\section*{1. Model and conventions}

Units: $\hbar=k_B=1$ in formulas. A defect atom in a metal point contact at zero bias sits in one of two wells, $S^z=\pm\tfrac12$. Electrons carry an orbital label $\sigma=\uparrow,\downarrow$, which acts as the pseudospin, and a real spin $j=1,2$, which labels the channel. Premises: the defect changes wells through electron scattering, with no direct tunnelling term; the band is linear with velocity $v$ and short-distance cutoff $a$; the bath is continuous; all energies are small against $D=v/a$.

\begin{equation}
H=H_0+\sum_{j}\Big[J_zS^zs^z_j(0)+\tfrac12J_j\big(S^+s^-_j(0)+\text{h.c.}\big)\Big]+hS^z .
\end{equation}

Here $h$ is the energy splitting of the wells, $J_\perp=(J_1+J_2)/2$ and $\delta=(J_1-J_2)/(J_1+J_2)$. The $J$'s have dimension energy times length.

\section*{2. Reduction to two Majorana modes}

Bosonise with $\psi_{j\sigma}=F_{j\sigma}e^{-i\Phi_{j\sigma}}/\sqrt{2\pi a}$, density $\partial_x\Phi_{j\sigma}/2\pi$ and $[\Phi(x),\partial_{x'}\Phi(x')]=2\pi i\,\delta(x-x')$. Define
\begin{equation}
\Phi_{s,sf}=\tfrac12\big[(\Phi_{1\uparrow}-\Phi_{1\downarrow})\pm(\Phi_{2\uparrow}-\Phi_{2\downarrow})\big].
\end{equation}
The longitudinal term becomes $(J_z/2\pi)S^z\partial_x\Phi_s(0)$. The transverse term is, up to Klein factors,
\begin{equation}
\frac{1}{4\pi a}S^+e^{-i\Phi_s}\big(J_1e^{-i\Phi_{sf}}+J_2e^{i\Phi_{sf}}\big)+\text{h.c.}
\end{equation}
The rotation $U=e^{iS^z\Phi_s(0)}$ multiplies $S^+$ by $e^{i\Phi_s}$, which cancels the factor $e^{-i\Phi_s}$. It also adds $-vS^z\partial_x\Phi_s(0)$ from $H_0$. What is left of the longitudinal coupling is
\begin{equation}
v\,u\,S^z\partial_x\Phi_s(0),\qquad u=\frac{J_z}{2\pi v}-1 .
\end{equation}
The special line is $u=0$, in this cutoff convention. Sections 3--6 and 8 use it.

Absorb the Klein factors into $d$, with $S^z=d^\dagger d-\tfrac12$, and into $\psi=F_{sf}e^{-i\Phi_{sf}}/\sqrt{2\pi a}$. With $g=J_\perp/(2\sqrt{2\pi a})$ and
\begin{equation}
\alpha=\frac{d+d^\dagger}{\sqrt2},\quad \beta=\frac{d-d^\dagger}{i\sqrt2},\quad
\chi_1=\frac{\psi+\psi^\dagger}{\sqrt2},\quad \chi_2=\frac{\psi-\psi^\dagger}{i\sqrt2},
\end{equation}
the impurity part is
\begin{equation}
H'=2ig\,\chi_1(0)\beta-2ig\delta\,\chi_2(0)\alpha+ih\,\alpha\beta .
\end{equation}
For $\delta=h=0$ the mode $\alpha$ drops out of $H'$: it is a free Majorana mode.

The local bath function is $-i/2v$, so $\beta$ and $\alpha$ acquire the half-widths
\begin{equation}
\Gamma=\frac{2g^2}{v}=\frac{J_\perp^2}{4\pi av}=\pi\lambda^2D,\qquad \Gamma_a=\delta^2\Gamma,\qquad \lambda=\frac{J_\perp}{2\pi v}.
\end{equation}
Define the Kondo temperature by $T_K=\Gamma$.

\section*{3. Dimensional analysis}

The operator $e^{-i\Phi_{sf}}$ has scaling dimension $\tfrac12$. Hence $\lambda\propto D^{-1/2}$ when the cutoff is lowered, and $\lambda^2D$ stays fixed. Cutoff and coupling enter through $\Gamma$, so the impurity entropy has the form $S(T/\Gamma,h/\Gamma,\delta)$.

Below $\Gamma$, at $h=\delta=0$, $\langle \alpha(\tau)\alpha\rangle=\tfrac12$ does not decay, while $\langle \beta(\tau)\beta\rangle\to1/(\pi\Gamma\tau)$ at $T=0$. So $S^z=i\alpha\beta$ has dimension $\tfrac12$, and so has $\chi_2\alpha$. Both perturbations are relevant with eigenvalue $\tfrac12$. Their crossover energies therefore scale as $h^2/\Gamma$ and $\delta^2\Gamma$.

\section*{4. Free energy and the two rates}

At Matsubara frequencies $\omega_n=(2n+1)\pi T>0$ the determinant of the inverse impurity Green function is, up to sign,
\begin{equation}
\omega_n^2+(\Gamma+\Gamma_a)\omega_n+\Gamma\Gamma_a+h^2=(\omega_n+\Gamma_+)(\omega_n+\Gamma_-),
\end{equation}
\begin{equation}
\Gamma_\pm=\tfrac12\Big[\Gamma+\Gamma_a\pm\sqrt{(\Gamma-\Gamma_a)^2-4h^2}\Big].
\end{equation}
The free energy is a sum of two single-mode terms, $F=f(\Gamma_+)+f(\Gamma_-)$, with $\partial f/\partial\Gamma=-T\sum_{n\ge0}(\omega_n+\Gamma)^{-1}$. Cut the sum at $D$ and integrate from the free-mode value $f(0)=-\tfrac12T\ln2$. With $z=\Gamma/2\pi T$ and $\psi$ now the digamma function,
\begin{equation}
f=T\ln\Gamma_E(\tfrac12+z)-\tfrac12T\ln2\pi-\frac{\Gamma}{2\pi}\ln\frac{D}{2\pi T},
\end{equation}
where $\Gamma_E$ is Euler's gamma function. The entropy per mode is $-\partial f/\partial T$:
\begin{equation}
s(z)=z\,[\psi(\tfrac12+z)-1]-\ln\Gamma_E(\tfrac12+z)+\tfrac12\ln2\pi .
\end{equation}
Its limits are
\begin{equation}
s=\tfrac12\ln2-z+\tfrac{\pi^2}{4}z^2+\dots\ (z\ll1),\qquad s=\frac1{12z}+\dots\ (z\gg1).
\end{equation}

\section*{5. Temperature regimes and crossovers}

For $h\ll\Gamma$ and $\delta^2\ll1$, expansion of the root gives $\Gamma_+\simeq\Gamma$ and
\begin{equation}
T^*\equiv\Gamma_-\simeq\delta^2\Gamma+\frac{h^2}{\Gamma}.
\end{equation}
For $\delta=0$ the next factor is $1+h^2/\Gamma^2$. Adding the two modes yields:

\begin{tabular}{ll}
Range & Impurity entropy \\ \hline
$T\gg\Gamma$ & $\ln2-\Gamma(1+\delta^2)/2\pi T-h^2/8T^2$ \\
$T^*\ll T\ll\Gamma$ & $\tfrac12\ln2+\pi T/6\Gamma-T^*/2\pi T$ \\
$T\ll T^*$ & $(\pi T/6)(\Gamma+\Gamma_a)/(\Gamma\Gamma_a+h^2)$
\end{tabular}

The first row keeps the leading term in each of $\Gamma$ and $h$. The last row is linear in $T$, as in a Fermi liquid. For $T^*=0$ the middle row extends to $T\to0$ and leaves $S=\tfrac12\ln2$.

Place each crossover where its mode has lost half its entropy, $s(z)=\tfrac14\ln2$. The root $z=$ 0.313 gives
\begin{equation}
T_{\rm up}=\frac{\Gamma_+}{2\pi z},\qquad T_{\rm low}=\frac{\Gamma_-}{2\pi z},
\end{equation}
that is, 0.508 times the respective rate. Between them the two corrections in the middle row cancel at
\begin{equation}
T_0=\frac{\sqrt{3\Gamma_+\Gamma_-}}{\pi}.
\end{equation}

\section*{6. Splitting and asymmetry}

\textbf{Response of the wells.} Differentiating $F$ with respect to $h$,
\begin{equation}
\langle S^z\rangle=-2hT\sum_{n\ge0}\frac1{(\omega_n+\Gamma_+)(\omega_n+\Gamma_-)}
=-\frac{h}{\pi}\,\frac{\psi(\tfrac12+z_+)-\psi(\tfrac12+z_-)}{\Gamma_+-\Gamma_-},
\end{equation}
with $z_\pm=\Gamma_\pm/2\pi T$.

\textbf{Small $h$, equal channels.} The susceptibility $\chi=-\partial\langle S^z\rangle/\partial h$ to the local splitting is
\begin{equation}
\chi=\frac1{\pi\Gamma}\Big[\psi\Big(\frac12+\frac{\Gamma}{2\pi T}\Big)-\psi\Big(\frac12\Big)\Big].
\end{equation}
Its limits, with $\gamma_E$ Euler's constant, are
\begin{equation}
\chi\simeq\frac1{4T}\Big(1-\frac{7\zeta(3)\Gamma}{\pi^3T}\Big)\ (T\gg\Gamma),\qquad
\chi\simeq\frac1{\pi\Gamma}\ln\frac{2e^{\gamma_E}\Gamma}{\pi T}\ (T\ll\Gamma).
\end{equation}

\textbf{Any $h$, $T=0$, equal channels.} The sum becomes an integral:
\begin{equation}
\langle S^z\rangle=-\frac h\pi\int_0^\infty\frac{d\omega}{\omega^2+\Gamma\omega+h^2}.
\end{equation}
For $h<\Gamma/2$, with $r=\sqrt{\Gamma^2-4h^2}$, it equals
\begin{equation}
\langle S^z\rangle=-\frac{h}{\pi r}\ln\frac{\Gamma+r}{\Gamma-r}\simeq-\frac{2h}{\pi\Gamma}\ln\frac\Gamma h\quad(h\ll\Gamma).
\end{equation}
For $h>\Gamma/2$, with $q=\sqrt{4h^2-\Gamma^2}$,
\begin{equation}
\langle S^z\rangle=-\frac{2h}{\pi q}\arctan\frac q\Gamma\simeq-\frac12+\frac{\Gamma}{2\pi h}\quad(h\gg\Gamma).
\end{equation}
The forms meet at $h=\Gamma/2$ with the value $-1/\pi$. There $\Gamma_\pm$ merge and turn complex. Above it the poles sit at $\omega=\pm q/2-i\Gamma/2$: a split level replaces the two separate rates.

\textbf{Asymmetry, $h\to0$, $T=0$.} The logarithm is cut off by $\Gamma_a$:
\begin{equation}
\chi=\frac{\ln(1/\delta^2)}{\pi\Gamma(1-\delta^2)} .
\end{equation}
For $1-\delta^2\ll1$ it tends to $[1+(1-\delta^2)/2]/\pi\Gamma$. At $|\delta|=1$ one transverse coupling vanishes, $\Gamma_a=\Gamma$, and both modes quench together. The half-entropy plateau is gone.

\section*{7. Leaving the special line}

Take $h=\delta=0$, $T\ll\Gamma$ and small $u$. The term of first order in $u$ vanishes. At second order,
\begin{equation}
\Delta F=-\frac{u^2}{2}\int_0^{1/T}\!d\tau\,\langle S^z(\tau)S^z\rangle\frac{(\pi T)^2}{\sin^2\pi T\tau},\qquad
\langle S^z(\tau)S^z\rangle\simeq\frac{T}{2\Gamma\sin\pi T\tau}.
\end{equation}
The second form holds for times at least of order $1/\Gamma$ from either end, so cut the integral there. With $\epsilon\sim T/\Gamma$,
\begin{equation}
\int_\epsilon^{\pi-\epsilon}\frac{d\theta}{\sin^3\theta}=\frac1{\epsilon^2}+\ln\frac2\epsilon-\frac16+O(\epsilon^2).
\end{equation}
The first term adds a constant to $\Delta F$. The logarithm gives
\begin{equation}
\Delta S\simeq u^2\,\frac{\pi T}{2\Gamma}\ln\frac\Gamma T .
\end{equation}
The residual $\tfrac12\ln2$ is unchanged at this order. The new term overtakes the linear term $\pi T/6\Gamma$ below
\begin{equation}
T_u\sim\Gamma e^{-1/3u^2},
\end{equation}
up to a $u$-independent factor set by the constant beside the logarithm.

\section*{8. Numbers for a model defect}

Assumed parameters, with $u=0$: cutoff $D=$ 50 meV, coupling $\lambda=$ 0.05, splitting $h=$ 0.03 meV, asymmetry $\delta=$ 0.03. All results below belong to this model. The temperature of evaluation is 0.2 K.

\begin{tabular}{ll}
Quantity & Value \\ \hline
$\Gamma$ & 0.393 meV \\
$T_K=\Gamma/k_B$ & 4.56 K \\
$h/\Gamma$ & 0.0764 \\
$h^2/(\Gamma k_B)$ & 26.6 mK \\
$\delta^2\Gamma/k_B$ & 4.10 mK \\
$T^*=\Gamma_-/k_B$ & 30.9 mK \\
$T_{\rm up}$ & 2.30 K \\
$T_0$ & 0.206 K \\
$T_{\rm low}$ & 15.7 mK
\end{tabular}

The splitting contributes more to $T^*$ than the asymmetry does. To bring the two contributions level at fixed $\delta$, the splitting would have to fall to $h=\delta\Gamma=$ 11.8 $\mu$eV.

At 0.2 K the entropy is 0.500 $\ln2$, inside the plateau window. The polarisation is $|\langle S^z\rangle|=$ 0.0772, so the lower well is occupied with probability 0.577. An uncoupled defect with the same splitting has $|\langle S^z\rangle|=\tfrac12\tanh(h/2k_BT)=$ 0.351. At $T=0$ the coupled defect reaches 0.123. The electrons thus keep both wells populated down to zero temperature, while the splitting restores the linear entropy below $T^*$.

Only the curve for $h=\delta=0$ levels off at $\tfrac12\ln2$ on cooling; the other two fall on towards zero. Plotted is the impurity entropy against temperature at fixed $D=$ 50 meV and $\lambda=$ 0.05, with $\delta=$ 0.03 in the two curves with a splitting. For the model defect, $h=$ 0.03 meV, a sloping shoulder near $\tfrac12\ln2$ remains between the marked $T_{\rm low}$ and $T_{\rm up}$, while at $h=$ 0.1 meV the entropy passes through this value on a steady slope.

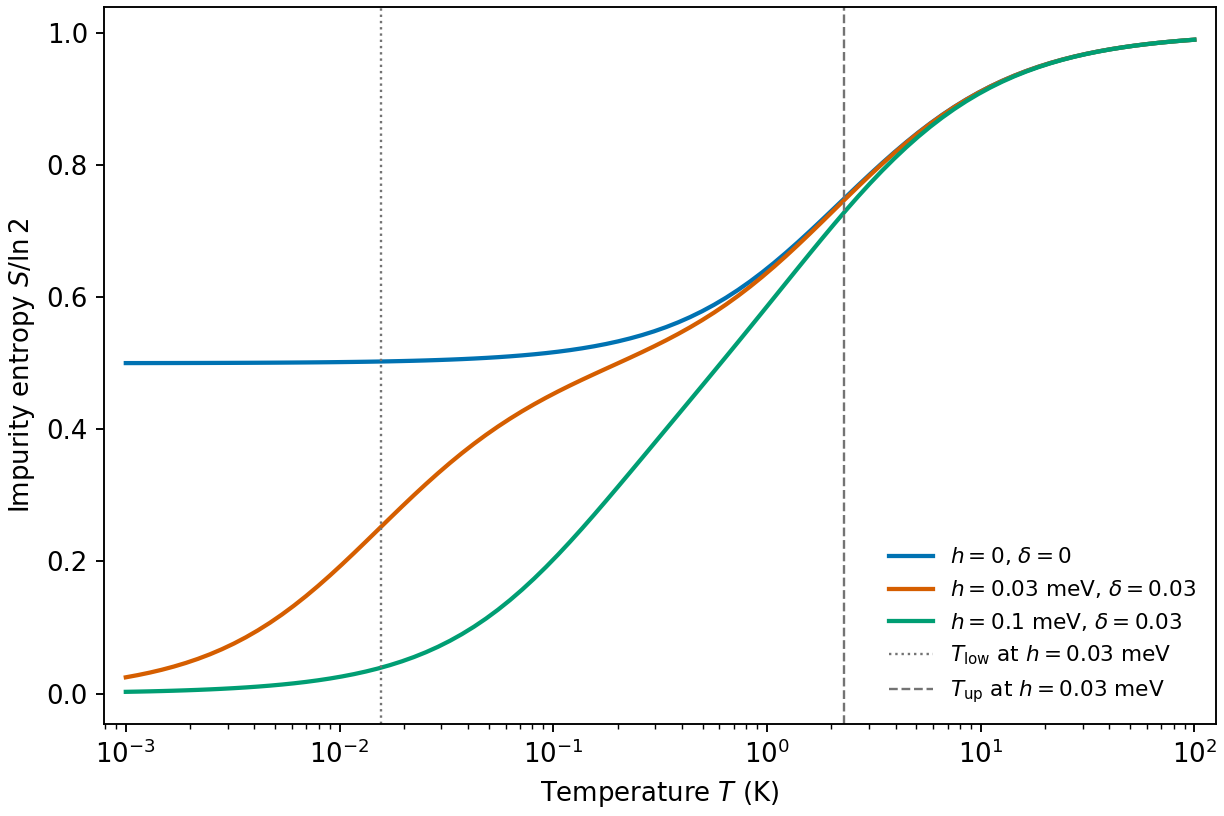

